\section*{Why do grain-boundary grooves cut a film when $L/h\ge 6/m$?}

\textbf{Question.} I am annealing a silver film on glass. As a simplified picture I take upright, parallel grain boundaries with spacing $L$ and a film of mean thickness $h$. Each boundary forms a groove whose two flanks have slope $m$ at the root, and the film's volume is conserved. I was told that the grooves reach the glass when $L/h\ge 6/m$. Where does the 6 come from, and does a film that starts flat really get there?

\bigskip
\textbf{Answer.} The 6 comes from the shape of the equilibrated grain surface. That surface is a parabola whose edge lies $mL/6$ below its mean height. A film that starts flat approaches this depth from above without overshooting it, so the equilibrium criterion also decides whether the film is cut.

\subsection*{Premises and conventions}

Let $x$ run along the substrate, perpendicular to the boundaries, and let $y(x)$ be the height of the film surface above the flat substrate at $y=0$. Nothing varies in the third direction, and all energies are per unit length in that direction. One grain occupies $-L/2<x<L/2$, and all grains are identical, so $y(-L/2)=y(L/2)$. I also assume the following.

\begin{itemize}
\item The surface energy $\gamma_s$ and the grain-boundary energy $\gamma_b$, both per unit area, are constant and independent of orientation, with $0<\gamma_b<2\gamma_s$.
\item The boundaries stay vertical and fixed, and the film stays attached to the substrate. Stress, gravity and evaporation are left out.
\item Volume is conserved:
\begin{equation}
\frac1L\int_{-L/2}^{L/2}y\,dx=h .
\end{equation}
\item Slopes are small, $|y'|\ll1$, so the leading order in slope is kept. The last section before the example removes this premise for the equilibrium shape.
\end{itemize}

The slope $m$ is positive and denotes the magnitude of the surface slope at the groove root.

\subsection*{Step 1: what equilibrium requires}

One period contains one grain surface and one boundary of height $y(L/2)$. With $\sqrt{1+y'^2}\simeq1+y'^2/2$, and up to a constant that includes the film--substrate interface, its energy is
\begin{equation}
E[y]=\frac{\gamma_s}{2}\int_{-L/2}^{L/2}y'^2\,dx+\gamma_b\,y(L/2).
\end{equation}
The second term drives grooving, because lowering the surface at the boundary removes boundary area. The first term opposes it, because a curved surface has more area than a flat one.

Change $y$ to $y+\eta$, where $\eta(-L/2)=\eta(L/2)$, and enforce the volume condition with a multiplier $\lambda$. Integration by parts gives the first-order change
\begin{equation}
\begin{aligned}
\delta E-\lambda\int\eta\,dx={}&-\int_{-L/2}^{L/2}(\gamma_s y''+\lambda)\,\eta\,dx\\
&+\bigl\{\gamma_s[y'(L/2)-y'(-L/2)]+\gamma_b\bigr\}\,\eta(L/2).
\end{aligned}
\end{equation}
This must vanish for every allowed $\eta$. Variations that vanish at the edges make the integrand's bracket zero, so $y''$ is constant. The remaining edge term then requires
\begin{equation}
y'(L/2)-y'(-L/2)=-\frac{\gamma_b}{\gamma_s}.
\end{equation}

A function with constant second derivative is a quadratic. Equal heights at the two edges remove its linear term, so the two edge slopes are opposite. Each therefore has magnitude
\begin{equation}
m=\frac{\gamma_b}{2\gamma_s},\qquad y'(\pm L/2)=\mp m .
\end{equation}

\subsection*{Step 2: the parabola and its mean height}

The slope falls from $+m$ to $-m$ over the length $L$. Hence $y''=-2m/L$, and
\begin{equation}
y(x)=y_0-\frac{m}{L}x^2 .
\end{equation}
The mean of $x^2$ over the grain is $L^2/12$. Volume conservation therefore fixes the crest height as $y_0=h+mL/12$, and the equilibrium profile is
\begin{equation}
y_{\rm eq}(x)=h+\frac mL\left(\frac{L^2}{12}-x^2\right).
\end{equation}
At the groove root, $x^2=L^2/4$ and
\begin{equation}
y_{\rm eq}(\pm L/2)=h-\frac{mL}{6}.
\end{equation}

So the 6 has two parts. The crest stands $mL/4$ above the root, and the mean lies $mL/12$ below the crest. Their difference, $mL/4-mL/12=mL/6$, is the depth of the root below the mean.

This profile is the minimum of $E$, not merely a stationary point. For any periodic $\eta$ of zero mean the terms linear in $\eta$ cancel, which leaves
\begin{equation}
E[y_{\rm eq}+\eta]-E[y_{\rm eq}]=\frac{\gamma_s}{2}\int_{-L/2}^{L/2}\eta'^2\,dx\ge0 .
\end{equation}
Equality requires $\eta'=0$, and zero mean then gives $\eta=0$.

The equilibrium film has positive thickness everywhere if $h>mL/6$. It touches the substrate at the groove roots if $h=mL/6$. If $h<mL/6$, the equilibrium profile would have to pass below the substrate, so no continuous equilibrium film exists. The limit is
\begin{equation}
\boxed{\;\frac Lh\ge\frac6m\;}
\end{equation}

\subsection*{Step 3: does a flat film get there?}

An equilibrium argument does not exclude a groove that temporarily goes deeper than its final depth. To settle this, let the surface evolve by surface diffusion from $y=h$ at time $t=0$.

Step 1 shows that adding material costs an energy $-\gamma_s y''$ per unit volume. With atomic volume $\Omega$, the chemical potential is $\mu=\mu_0-\gamma_s\Omega y''$. Let $\nu$ be the number of mobile atoms per unit area, $D_s$ their diffusivity, $k_B$ the Boltzmann constant and $T$ the temperature. The surface flux and volume balance are
\begin{equation}
J=-\frac{D_s\nu}{k_BT}\frac{\partial\mu}{\partial x},\qquad
\frac{\partial y}{\partial t}=-\Omega\frac{\partial J}{\partial x}.
\end{equation}
For constant coefficients they combine to
\begin{equation}
\frac{\partial y}{\partial t}=-B\frac{\partial^4y}{\partial x^4},\qquad
B=\frac{D_s\nu\gamma_s\Omega^2}{k_BT}.
\end{equation}

I take the root slopes to be in local equilibrium for all $t>0$, so $y'=\mp m$ at $x=\pm L/2$. No atoms enter the boundary, and mirror symmetry forbids a net flux across it, so $y'''=0$ there.

Write $y=y_{\rm eq}+u$. The parabola carries the edge slopes and has zero fourth derivative. Thus $u$ obeys the same diffusion equation with $u'=u'''=0$ at both edges. It is even in $x$ and has zero mean, so it has the cosine expansion
\begin{equation}
u=\sum_{n=1}^{\infty}c_n\cos(k_nx)\,e^{-Bk_n^4t},\qquad k_n=\frac{2\pi n}{L}.
\end{equation}
The flat start requires $u=h-y_{\rm eq}$ at $t=0$. Its Fourier coefficients are
\begin{equation}
c_n=\frac2L\int_{-L/2}^{L/2}\frac mL\left(x^2-\frac{L^2}{12}\right)\cos(k_nx)\,dx
=\frac{(-1)^n mL}{\pi^2n^2}.
\end{equation}

Let $d(t)=h-y(L/2,t)$ be the depth of the root below the mean height. Since $\cos(k_nL/2)=(-1)^n$ and $\sum_{n\ge1}1/n^2=\pi^2/6$,
\begin{equation}
d(t)=\frac{mL}{\pi^2}\sum_{n=1}^{\infty}\frac{1-e^{-Bk_n^4t}}{n^2}.
\end{equation}
Every term grows with time, so $d$ rises steadily from 0 towards $mL/6$ and stays below that value at every finite time. There is no overshoot.

The root is also the lowest point of the surface throughout. The full profile is
\begin{equation}
y(x,t)-h=-\frac{mL}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}
\left(1-e^{-Bk_n^4t}\right)\cos(k_nx).
\end{equation}
Because $(-1)^n\cos(k_nx)\le1$, the right-hand side is at least $-d(t)$. For $t>0$, equality requires $\cos(k_1x)=-1$, which within one grain means $x=\pm L/2$. The first contact with the substrate therefore happens at a groove.

The three cases are now distinct:
\begin{itemize}
\item $L/h<6/m$: the grooves stop above the substrate.
\item $L/h=6/m$: the grooves approach the substrate as $t\to\infty$.
\item $L/h>6/m$: the grooves reach the substrate at a finite time $t_*$.
\end{itemize}

In the third case, set $d(t_*)=h$ and define $\tau=B(2\pi/L)^4t_*$. This gives
\begin{equation}
\sum_{n=1}^{\infty}\frac{e^{-n^4\tau}}{n^2}=\frac{\pi^2}{6}\left(1-\frac{6h}{mL}\right).
\end{equation}
The left side decreases from $\pi^2/6$ to 0 as $\tau$ grows, so there is one solution. The evolution equation is used up to this first contact.

The plot below shows the groove depth $d/h$ against the scaled time $B(2\pi/L)^4t$, on a logarithmic axis, for one fixed ratio $L/h$ in each of the three cases. Every curve rises without overshoot: for $L/h=3/m$ it levels off at half the mean thickness, for $L/h=6/m$ it approaches the substrate line from below, and for $L/h=9/m$ it crosses that line at a finite time. Beyond the crossing the last curve is only a formal continuation, because the film has already been cut.

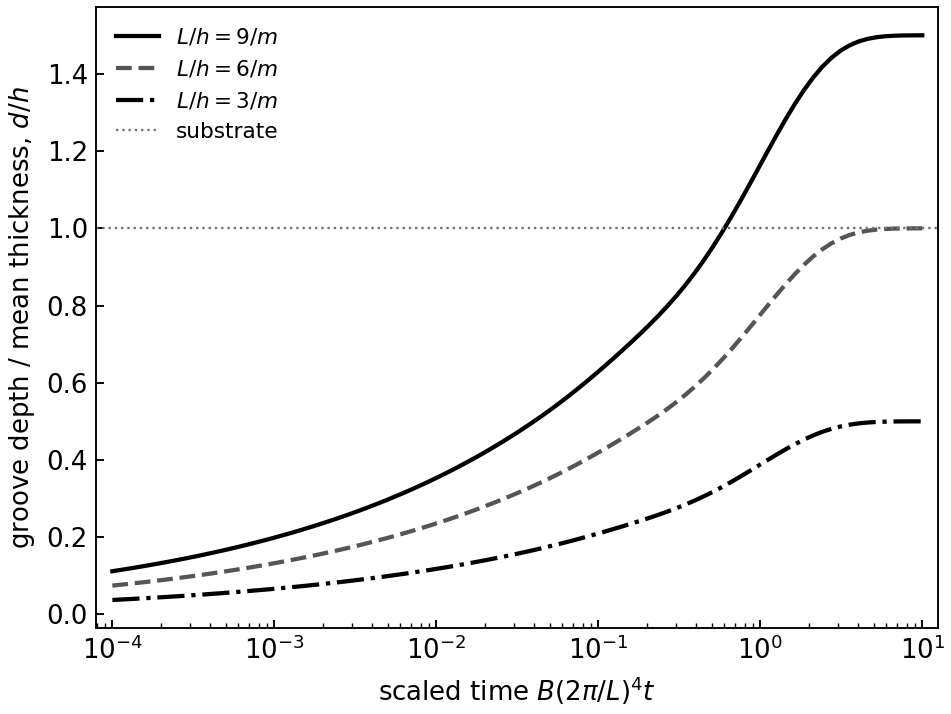

\subsection*{Step 4: the limit without the small-slope premise}

Let $\psi$ be the angle of the surface to the horizontal, and set $r=\gamma_b/(2\gamma_s)$. With the full surface energy $\gamma_s\sqrt{1+y'^2}$, the variation in Step 1 has $y'$ replaced by
\begin{equation}
\frac{y'}{\sqrt{1+y'^2}}=\sin\psi .
\end{equation}
Now $\sin\psi$ is linear in $x$ and changes by $-2r$ across the grain. Equal edge heights require $\int\tan\psi\,dx=0$. Since $\tan\psi$ increases with $\sin\psi$, this selects the symmetric solution $\sin\psi=-2rx/L$. The surface is therefore a circular arc of radius $\varrho=L/(2r)$.

When its edges just touch the substrate,
\begin{equation}
y(x)=\sqrt{\varrho^2-x^2}-\sqrt{\varrho^2-L^2/4}.
\end{equation}
The area below this arc is $\varrho^2(\arcsin r-r\sqrt{1-r^2})$. Dividing it by $L$ gives the mean thickness at contact, and hence
\begin{equation}
\left(\frac Lh\right)_{\rm arc}=\frac{4r^2}{\arcsin r-r\sqrt{1-r^2}} .
\end{equation}
For small $r$ the denominator is $2r^3/3+r^5/5+\dots$, so
\begin{equation}
\left(\frac Lh\right)_{\rm arc}=\frac6r-\frac{9r}{5}+\dots
\end{equation}
The leading term is the earlier result, because $m=r$ at leading order. The first correction lowers the critical ratio when it is expressed through the energy ratio $r$.

\subsection*{Numerical example: a model silver film on glass}

Take a mean thickness of 40 nm. The energies are assumed model parameters: $\gamma_s=$ 1.2 J/m$^2$ and $\gamma_b=$ 0.4 J/m$^2$. The results below are therefore those of the model, not measured properties of silver.

The root slope is
\begin{equation}
m=\frac{\gamma_b}{2\gamma_s}=\text{0.167},
\end{equation}
so the critical ratio is $6/m=$ 36 and the critical spacing is
\begin{equation}
L_c=\frac{6h}{m}=\text{1.44 $\mu$m}.
\end{equation}
The circular-arc formula gives a ratio of 35.7 and a spacing of 1.43 $\mu$m.

Two grain spacings show the two outcomes:
\begin{itemize}
\item For $L=$ 1 $\mu$m, the grooves stop with $h-mL/6=$ 12.2 nm of film left at their roots. The film stays continuous.
\item For $L=$ 2 $\mu$m, the spacing exceeds the limit. The small-slope evolution brings the grooves to the glass at $\tau=$ 0.775, that is, at $t_*=\tau L^4/(16\pi^4B)$, and the film is cut along its grain boundaries.
\end{itemize}